Dear colleague,

The first count of allene's harmonic force constants below is **wrong**; I show it so that you can keep its slip out of your fit.

Take isolated $\mathrm{H_2C{=}C{=}CH_2}$ at a $D_{2d}$ equilibrium, with one isotope per element and mirror planes $xz$ and $yz$. In real, orthonormal, mass-weighted vibrational coordinates $q$, the potential is $V=\frac12q^{\mathsf T}Fq$ with $F$ symmetric. We want the number $N$ of constants left free when $V$ is invariant under all $h=8$ operations.

**The wrong attempt**

An operation $R$, written as a $3\times3$ matrix, leaves $u$ atoms in place. With translations and rotations removed, its character is $\chi(R)=(u-1-\det R)\operatorname{tr}R$.

| | identity | $2S_4$ | $C_2$ | $2C_2'$ | $2\sigma_d$ |
|---|---|---|---|---|---|
| $u$ | 7 | 1 | 3 | 1 | 5 |
| $\chi(R)$ | 15 | −1 | −1 | 1 | 5 |
| $\chi(R^2)$ | 15 | −1 | 15 | 15 | 15 |
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $B_1$ | 1 | −1 | 1 | 1 | −1 |
| $B_2$ | 1 | −1 | 1 | −1 | 1 |
| $E$ | 2 | 0 | −2 | 0 | 0 |

Hence $\Gamma_{\rm vib}=3A_1+B_1+3B_2+4E$. Let species $i$ have dimension $d_i$ and occur $n_i$ times.

1. Different species do not couple.
2. Each species gives a symmetric block with $n_i(n_i+1)/2$ constants.
3. Each of its $d_i$ partners has its own block, so multiply by $d_i$:

$$N_{\rm wrong}=6+1+6+2\times10=33.\qquad\textbf{(wrong)}$$

**The symptom**

This count lets one $E$ pair $(x,y)$ have the potential $\frac12(k_xx^2+k_yy^2)$ with $k_x\ne k_y$. Its angular frequencies $\sqrt{k_x}$ and $\sqrt{k_y}$ then differ: a degenerate vibration splits. Moreover, $S_4$, acting as $(x,y)\to(y,-x)$, changes the energy by

$$\Delta V=\tfrac12(k_x-k_y)(y^2-x^2),$$

contradicting invariance.

**The faulty line**

It is step 3: the partners' blocks exist, but they are equal.

**The mended derivation**

Choose all four pairs $(x_a,y_a)$ to transform like Cartesian $(x,y)$. With $A$ and $B$ symmetric, their general quadratic form is

$$V_E=\tfrac12\sum_{a,b}\left(A_{ab}x_ax_b+B_{ab}y_ay_b+2C_{ab}x_ay_b\right).$$

The reflection $y_a\to-y_a$ forces $C=0$, and $S_4$ then forces $A=B$. One symmetric $4\times4$ matrix remains, so

$$N=6+1+6+10=23.$$

Generally, Schur's lemma reduces $F$ within a real species to $F^{(i)}\otimes\mathbf 1_{d_i}$, with $F^{(i)}$ symmetric and of order $n_i$. A separably degenerate pair of complex species, absent in $D_{2d}$, has one Hermitian block and its conjugate, holding $n_i^2$ real constants. Thus

$$N=\sum_{\rm real}\frac{n_i(n_i+1)}2+\sum_{\rm complex\ pairs}n_i^2.$$

You can check this without reducing $\Gamma_{\rm vib}$. If $R$ has eigenvalues $\lambda_j$ on the coordinates, its character on their quadratic products is $\sum_{j\le k}\lambda_j\lambda_k=\frac12[\chi(R)^2+\chi(R^2)]$. Averaging over the group counts the invariants:

$$N=\frac1{2h}\sum_R\left[\chi(R)^2+\chi(R^2)\right]=\frac{280+88}{16}=23.$$

**The size of the error**

For real species the slip adds $\sum_i(d_i-1)n_i(n_i+1)/2$ constants. In allene that is 10 too many, an overcount of 43%. They are the independent elements of $A-B$, which symmetry sets to zero. Your general harmonic force field therefore has **23** constants to fit.

The number $n_E$ of $E$ pairs is varied in the plot of both counts, with the $A_1$, $B_1$ and $B_2$ blocks held at their total of 13 constants; only whole values of $n_E$ have meaning. The counts agree when there is no degenerate vibration, and their gap $n_E(n_E+1)/2$ widens with each added pair. At allene's $n_E=4$ the wrong curve has reached 33 and the correct one 23.

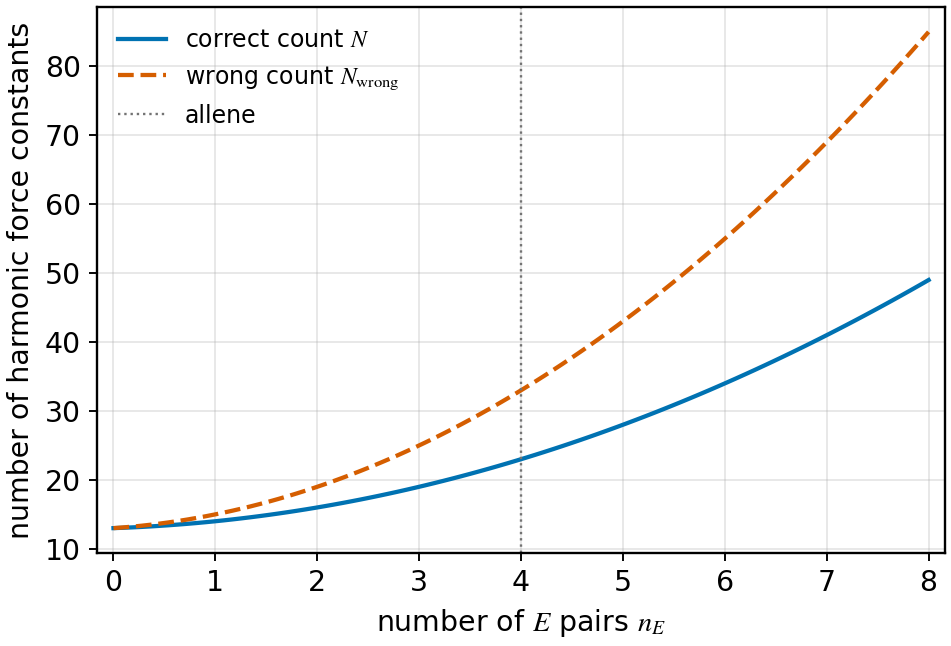

